\section*{Which traps can keep up with the signal?}

\subsection*{1. From rates to a phase lag}

Model an n-type MOS capacitor whose interface traps exchange electrons with the conduction band alone. A trap at energy $E_t$ has depth $\varepsilon=E_C-E_t$, degeneracy factor one and a capture cross-section $\sigma$ independent of energy and temperature. The surface electrons are nondegenerate, with density $n_s=N_Ce^{-(E_C-E_F)/kT}$. The capture rate is $c=\sigma v_{th}n_s$, where $v_{th}$ is the mean thermal speed. Detailed balance then fixes the emission rate:
\begin{equation}
e_n=\nu e^{-\varepsilon/kT},\qquad \nu=\sigma v_{th}N_C .
\end{equation}

\textbf{Predict:} does a small signal see $e_n$ alone, or $c+e_n$?

Let $f$ be the filled fraction, with $\dot f=c(1-f)-e_nf$. A band-bending signal $\delta\psi\,e^{i\omega t}$ changes $c$ by $c\,\delta u$, where $\delta u=q\,\delta\psi/kT$. Write $x=1-f$ for the equilibrium empty fraction. Balance gives $c+e_n=e_n/x$, so linearisation yields
\begin{equation}
\frac{\delta f}{\delta u}=\frac{x(1-x)}{1+irx},\qquad r=\frac{\omega}{e_n}.
\end{equation}
The sum sets the response, and the phase lag is $\arctan(rx)$.

Convention: a trap \emph{follows} if its lag stays below $\pi/4$ at every nondegenerate bias. Since $x$ approaches 1 in depletion, this requires $r\le1$:
\begin{equation}
\varepsilon\le E_\omega=kT\ln\Lambda,\qquad \Lambda=\frac{\sigma v_{th}N_C}{\omega}.
\end{equation}

\subsection*{2. Dimensional analysis}

Take a single spherical band of mass $m$. Averaging speed over its Boltzmann distribution gives
\begin{equation}
v_{th}N_C=\frac{2}{h^3}\int\frac{p}{m}\,e^{-p^2/2mkT}\,d^3p=\frac{16\pi m(kT)^2}{h^3}.
\end{equation}

\textbf{Predict:} how many dimensionless groups can $E_\omega,kT,\omega,\sigma,m,h$ form?

Six quantities and three dimensions leave three groups: $E_\omega/kT$, $h\omega/kT$ and $\sigma mkT/h^2$. The kinetics combine the last two into one ratio:
\begin{equation}
\Lambda=16\pi\,\frac{\sigma mkT/h^2}{h\omega/kT}.
\end{equation}

\subsection*{3. Small and large parameters}

The window closes at $\Lambda=1$. Just above closure, with $\Lambda=1+\delta$,
\begin{equation}
E_\omega=kT\left(\delta-\tfrac12\delta^2+\dots\right).
\end{equation}
At large $\Lambda$, multiplying $\sigma$ or $m$ by $b$ adds $kT\ln b$, while multiplying $\omega$ by $b$ subtracts it. Relative to $E_\omega$, this shift is $\ln b/\ln\Lambda$, which tends to zero.

\textbf{Predict:} is the window proportional to temperature?

Because $\Lambda\propto T^2$,
\begin{equation}
E_\omega=2kT\ln\frac{T}{T_0},\qquad T_0=\sqrt{\frac{\omega h^3}{16\pi\sigma mk^2}} .
\end{equation}
For $T\le T_0$ no trap of positive depth follows. Just above $T_0$,
\begin{equation}
E_\omega=2k(T-T_0)\left[1+\frac{T-T_0}{2T_0}+\dots\right].
\end{equation}
For $T\gg T_0$ the logarithmic slope tends to one with a slow correction:
\begin{equation}
\frac{d\ln E_\omega}{d\ln T}=1+\frac{1}{\ln(T/T_0)} .
\end{equation}

\subsection*{4. How sharply do deeper states freeze?}

\textbf{Predict:} could a better bias rescue a deep trap?

The amplitude $A=x(1-x)/\sqrt{1+r^2x^2}$ is below $1/r$ at every bias. Hence
\begin{equation}
A<e^{-(\varepsilon-E_\omega)/kT},
\end{equation}
so bias cannot prevent exponential freezing. Setting $dA/dx=0$ gives $r^2x^3+2x=1$, which has one positive root. Where that bias is nondegenerate, the maximum is
\begin{equation}
A_{\max}=\sqrt{x^3(1-x)} .
\end{equation}
For small $r$, $x\to1/2$; for large $r$, $x\to r^{-2/3}$. The leading corrections are
\begin{equation}
A_{\max}\simeq
\begin{cases}
\frac14\left(1-\frac{r^2}{8}\right), & r\ll1,\\[4pt]
\frac1r\left(1-\frac32r^{-2/3}\right), & r\gg1.
\end{cases}
\end{equation}
The leading terms cross at $r=4$, a depth $kT\ln4$ beyond $E_\omega$. At $r=1$ the maximum is 0.226, against the static value $1/4$.

Maximising $A$ over bias gives the full curve of $A_{\max}$ against $r$, drawn with the lower of its two leading terms, $1/4$ and $1/r$; no other parameter enters as long as the optimum bias is nondegenerate. The full maximum bends smoothly from the static plateau to the $1/r$ fall and stays below the corner where the leading terms cross. At that corner, $r=4$, it is only 0.134.

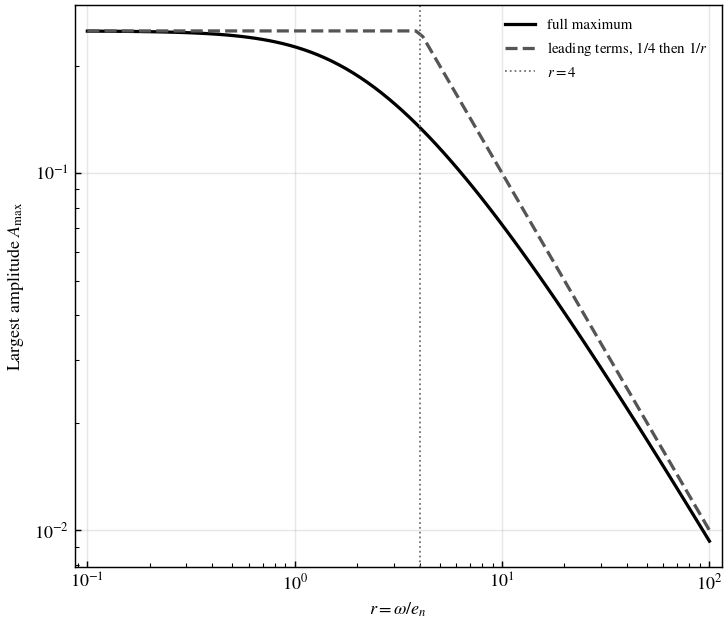

\subsection*{5. Numbers at the probe frequency}

Apply the model to fast states at a nitrided 4H-SiC interface, probed at 100~MHz and 300~K. Assume $\sigma=$ 0.1~nm$^2$ and $m=$ 0.5 electron masses.

\textbf{Predict:} should you insert the frequency itself into $\Lambda$?

No: $\omega$ is $2\pi$ times the frequency. Then $\Lambda=$ 215 and
\begin{equation}
E_\omega=0.139\ \mathrm{eV}.
\end{equation}
This is 4.26\% of the compiled band gap, 3.26~eV (Deguchi 2016, temperature not stated). The model's window edge therefore lies in the upper half of the gap. The asymptotes of $A_{\max}$ cross 35.8~meV deeper.

Changing one parameter at a time, with the others held fixed, closes the window at these values:

\begin{center}
\begin{tabular}{lll}
Parameter & Closure value & Open side\\ \hline
Frequency & 21.5~GHz & below\\
Cross-section & 0.0465~\AA$^2$ & above\\
Mass, in electron masses & 0.00233 & above\\
Temperature & 20.5~K & above
\end{tabular}
\end{center}

\textbf{Last prediction:} what happens when $T$ doubles to 600~K?

The new edge is $2E_\omega+4kT\ln2$, with $E_\omega$ and $T$ taken before doubling. It lies 0.349~eV below $E_C$: the window more than doubles because heating raises both $kT$ and $\Lambda$.